# LS–jj transformation for two electrons: comments in the margin, with 6p7s of Pb

**At "the coefficient is a 9j symbol": which order, which phase?** Let each electron couple in the order $l$, then $s=\tfrac12$, to $j$. Let electron 1 stand before electron 2 in every pair, and let all Clebsch–Gordan coefficients carry the Condon–Shortley phase. Then

$$
\langle (l_1 s)j_1(l_2 s)j_2;J|(l_1l_2)L(ss)S;J\rangle=\sqrt{(2j_1+1)(2j_2+1)(2L+1)(2S+1)}\begin{Bmatrix} l_1&l_2&L\\ \tfrac12&\tfrac12&S\\ j_1&j_2&J\end{Bmatrix}.
$$

Each row and each column is a triad of coupled angular momenta. The coefficients are real and form an orthogonal matrix for each $J$. Reversing the order in one pair can change signs, but it leaves the squares, which are the weights, unchanged.

**At "for two electrons": what does antisymmetry do?** Let $P$ exchange the two electrons.

*Different subshells.* The antisymmetric states are $(1-P)\Phi/\sqrt2$. Since $(1-P)^2/2=1-P$, their overlap is

$$\langle\Phi_{jj}|\Phi_{LS}\rangle-\langle\Phi_{jj}|P\Phi_{LS}\rangle .$$

The second term vanishes because the two orbitals are orthogonal. The 9j formula therefore stands as written for 6p7s.

*Equivalent electrons.* The LS state with $L+S$ even is already antisymmetric, $P\Psi=-\Psi$. For $j_1\ne j_2$ the jj state still needs $(1-P)/\sqrt2$, and the overlap becomes

$$\frac{\langle\Phi_{jj}|\Psi\rangle-\langle P\Phi_{jj}|\Psi\rangle}{\sqrt2}=\sqrt2\,\langle\Phi_{jj}|\Psi\rangle .$$

For $j_1=j_2$ and even $J$ the jj state is antisymmetric by itself, and no factor appears.

The state $^3P_2$ of p² shows the factor at work. With $M=2$ it is $(|1{\uparrow},0{\uparrow}\rangle-|0{\uparrow},1{\uparrow}\rangle)/\sqrt2$. The product state $(\tfrac12,\tfrac32)_2$ with $M=2$ is $\big(\sqrt{2/3}\,|1{\downarrow}\rangle-\sqrt{1/3}\,|0{\uparrow}\rangle\big)|1{\uparrow}\rangle$. Their overlap is $1/\sqrt6$, so the weight is $2\times\tfrac16=\tfrac13$, and $(\tfrac32,\tfrac32)_2$ holds the other $\tfrac23$.

For $J=0$ of p² a short argument gives the weights. The spin–orbit energy of $^1S_0$ is zero, while $(\tfrac12,\tfrac12)_0$ has $-2\zeta$ and $(\tfrac32,\tfrac32)_0$ has $+\zeta$. Hence $^1S_0$ has weights $\tfrac13$ and $\tfrac23$. By orthogonality $^3P_0$ has $\tfrac23$ on $(\tfrac12,\tfrac12)$ and $\tfrac13$ on $(\tfrac32,\tfrac32)$.

**At "for an s electron the symbol simplifies": how?** Expand the 9j symbol in 6j symbols:

$$
\sum_x(-1)^{2x}(2x+1)\begin{Bmatrix}l_1&\tfrac12&j_1\\j_2&J&x\end{Bmatrix}\begin{Bmatrix}l_2&\tfrac12&j_2\\\tfrac12&x&S\end{Bmatrix}\begin{Bmatrix}L&S&J\\x&l_1&l_2\end{Bmatrix}.
$$

Put $l_1=L=1$, $l_2=0$, $j_2=\tfrac12$ and write $j$ for $j_1$. The triad $(0,x,S)$ in the second symbol leaves the term $x=S$. The second and third symbols now contain a zero and equal $(-1)^{1+S}/\sqrt{2(2S+1)}$ and $(-1)^{J+1+S}/\sqrt{3(2S+1)}$. The coefficient becomes

$$
T_{jS}=(-1)^J\sqrt{(2j+1)(2S+1)}\begin{Bmatrix}1&\tfrac12&j\\\tfrac12&J&S\end{Bmatrix}.
$$

For $J=1$, with rows $j=\tfrac12,\tfrac32$ and columns $^3P_1,{}^1P_1$,

$$
T=\begin{pmatrix}\sqrt{2/3}&-\sqrt{1/3}\\ \sqrt{1/3}&\sqrt{2/3}\end{pmatrix}.
$$

For $J=0$ and $J=2$ each scheme has one state, so the coefficient has modulus 1.

**At "the levels lie between the two schemes": with which Hamiltonian?** The premises are these:

- The configuration is 6p7s alone, and the closed shells add a common constant.
- Both values of $j$ share one 6p radial function.
- The interactions are the electrostatic one and the spin–orbit term $\zeta\,\mathbf l\cdot\mathbf s$ of the p electron.

The s electron has $l=0$ and no spin–orbit energy. Let $G$ be the exchange integral between 6p and 7s. The triplet has an antisymmetric orbital part and is shifted by $-G$; the singlet is shifted by $+G$. The spin–orbit energy is $-\zeta$ for $j=\tfrac12$ and $\zeta/2$ for $j=\tfrac32$.

Measure energies from the $J=0$ level. The $J=2$ level lies at $3\zeta/2$. Transforming the spin–orbit energies with $T$ gives, for $J=1$ in the basis $^3P_1,{}^1P_1$,

$$
H=\begin{pmatrix}\zeta/2&\zeta/\sqrt2\\ \zeta/\sqrt2&2G+\zeta\end{pmatrix}.
$$

In the basis $(\tfrac12,\tfrac12)_1,(\tfrac32,\tfrac12)_1$ the same operator is

$$
THT^{\mathsf T}=\begin{pmatrix}2G/3&-2\sqrt2\,G/3\\-2\sqrt2\,G/3&3\zeta/2+4G/3\end{pmatrix}.
$$

Spin–orbit coupling is diagonal in one scheme and exchange in the other. Both matrices have trace $2G+3\zeta/2$ and determinant $\zeta G$.

**At "the parameters are fitted to the levels": an inverse problem.** The readings below are made for this exercise, in the form that spectroscopy of 6p7s would yield. They are wavenumbers above the ground level, rounded to whole cm⁻¹.

| Level | $J$ | Reading (cm⁻¹) |
|---|---|---|
| $a$ | 0 | 34999 |
| $b$ | 1 | 35355 |
| $c$ | 2 | 48203 |
| $d$ | 1 | 48965 |

Each reading has an independent standard error $\sigma$ of 3 cm⁻¹, rounding included. Find $\zeta$ and $G$, both expressed as wavenumbers.

No square root has to be inverted. Let $x_i=E_i-E_a$. The $J=2$ level gives $x_c=3\zeta/2$, and the trace gives $x_b+x_d=2G+x_c$. Therefore

$$
\zeta=\tfrac23(E_c-E_a),\qquad G=\tfrac12(E_b+E_d-E_c-E_a).
$$

The readings yield $\zeta$ = 8802.7 cm⁻¹ and $G$ = 559.0 cm⁻¹. Interchanging the two $J=1$ readings would leave both results unchanged, because they enter as a sum.

**At "with their uncertainties": how do the errors pass through?** For a linear combination $\sum_i c_iE_i$ with independent errors the variance is $\sigma^2\sum_i c_i^2$. In the order $a,b,c,d$ the coefficients are

$$
c^{(\zeta)}=\left(-\tfrac23,0,\tfrac23,0\right),\qquad c^{(G)}=\left(-\tfrac12,\tfrac12,-\tfrac12,\tfrac12\right).
$$

Hence

$$\sigma_\zeta=\frac{2\sqrt2}{3}\sigma,\qquad \sigma_G=\sigma .$$

These are 2.8 cm⁻¹ and 3.0 cm⁻¹. Three consequences follow:

- Each set of coefficients sums to zero, so an error common to all four readings cancels.
- The scalar product of the two sets is zero, so the errors of $\zeta$ and $G$ are uncorrelated.
- The relative error is 0.032 % for $\zeta$ and 0.54 % for $G$.

**At "the fit is satisfactory": what is left to test?** Four readings determine a common offset, $\zeta$ and $G$, which leaves one condition. It is the determinant, $x_bx_d=\zeta G$. Define $D=x_bx_d-\zeta G$ with the inferred parameters. Its derivatives are

$$
\begin{aligned}
D_b&=x_d-\tfrac{\zeta}{2},& D_d&=x_b-\tfrac{\zeta}{2},\\
D_c&=\tfrac{\zeta}{2}-\tfrac{2G}{3},& D_a&=-(D_b+D_c+D_d).
\end{aligned}
$$

To first order in the errors, $\sigma_D=\sigma\sqrt{D_a^2+D_b^2+D_c^2+D_d^2}$. The readings give $D/\sigma_D$ = 1.2. The mismatch is smaller than two standard errors, so at that level the readings do not contradict the premises.

**At "the lower $J=1$ level is mostly …": mostly what?** The answer depends on the scheme. Let $\Delta=x_d-x_b$ be the model splitting of the $J=1$ levels. The projector on the lower state is $(x_d-H)/\Delta$. For a basis state with diagonal element $h_1$, the other being $h_2$, its diagonal element is the weight

$$\frac12\left(1+\frac{h_2-h_1}{\Delta}\right).$$

With $r=G/\zeta$ and $Q=9+8r+16r^2$, trace and determinant give $\Delta=\tfrac12\zeta\sqrt Q$. The weights of $^3P_1$ and of $(\tfrac12,\tfrac12)_1$ in the lower level are

$$
W=\frac12\left(1+\frac{1+4r}{\sqrt Q}\right),\qquad V=\frac12\left(1+\frac{9+4r}{3\sqrt Q}\right).
$$

The limits recover the transformation matrix. For $r\to0$ the state is pure jj, with $V=1$ and $W=\tfrac23$. For $r\to\infty$ it is pure LS, with $W=1$ and $V=\tfrac23$.

The plot below shows both weights in the lower $J=1$ level against $r$, the only parameter on which they depend. The curves cross at $r=\tfrac34$, where the state is equally close to both schemes. The vertical line marks the ratio from the readings, $r$ = 0.0635, well on the jj side of the crossing.

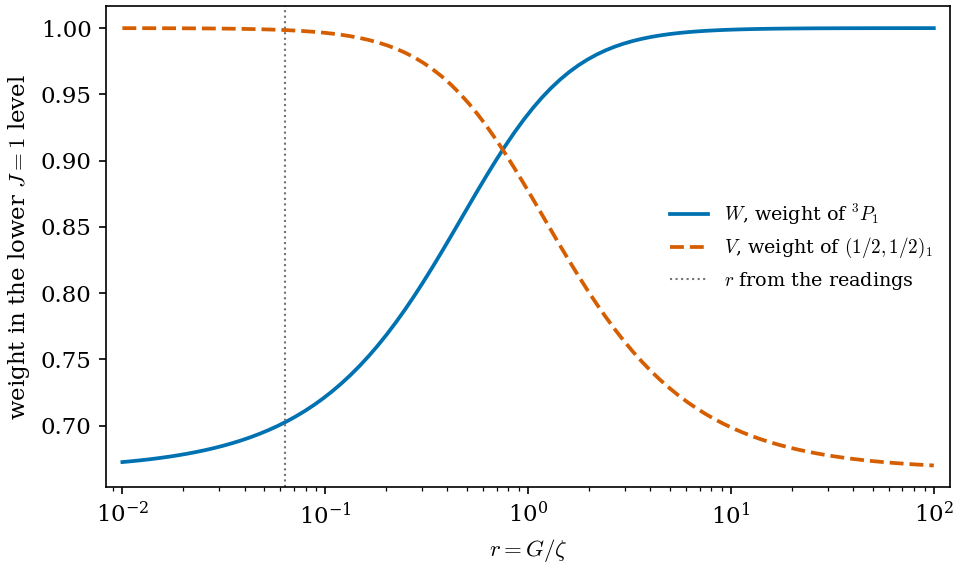

Because the errors of $\zeta$ and $G$ are uncorrelated, to first order

$$
\sigma_r=r\sqrt{\left(\frac{\sigma_G}{G}\right)^2+\left(\frac{\sigma_\zeta}{\zeta}\right)^2},\qquad
\frac{dW}{dr}=\frac{16}{Q^{3/2}},\qquad \frac{dV}{dr}=-\frac{64\,r}{3\,Q^{3/2}}.
$$

| Quantity | Inferred value | Standard error |
|---|---|---|
| $r$ | 0.06350 | 3.4 × 10⁻⁴ |
| $W$ | 0.70266 | 1.8 × 10⁻⁴ |
| $V$ | 0.99850 | 1.6 × 10⁻⁵ |

The lower level is thus closer to a pure jj state than to a pure LS state. The ratio of the two sensitivities is $|dV/dW|=4r/3$, so here the jj weight also has the smaller error.

**At "the g factor confirms the composition": what does it measure?** Take orbital and spin g factors of 1 and 2 and a field weak enough for the Zeeman shift to be linear. The moment operator is then proportional to $\mathbf L+2\mathbf S=\mathbf J+\mathbf S$. Total spin has no matrix element between singlet and triplet. In $^3P_1$ with $M=1$ the mean of $S_z$ is $\tfrac12$, and in $^1P_1$ it is 0. Hence

$$g=1+\tfrac12W,\qquad W=2(g-1),\qquad \sigma_W=2\sigma_g .$$

A further reading made for this exercise is $g$ = 1.350 for level $b$, with standard error 0.002. It gives $W$ = 0.700 with standard error 0.004. This agrees with the value from the energies within one combined standard error.

Used alone, the g factor would fix $r$ with error $2\sigma_g/(dW/dr)$ = 0.0074. That is larger than the error 3.4 × 10⁻⁴ from the energies. For these readings the energies determine the parameters, and the g factor tests the composition that follows from them.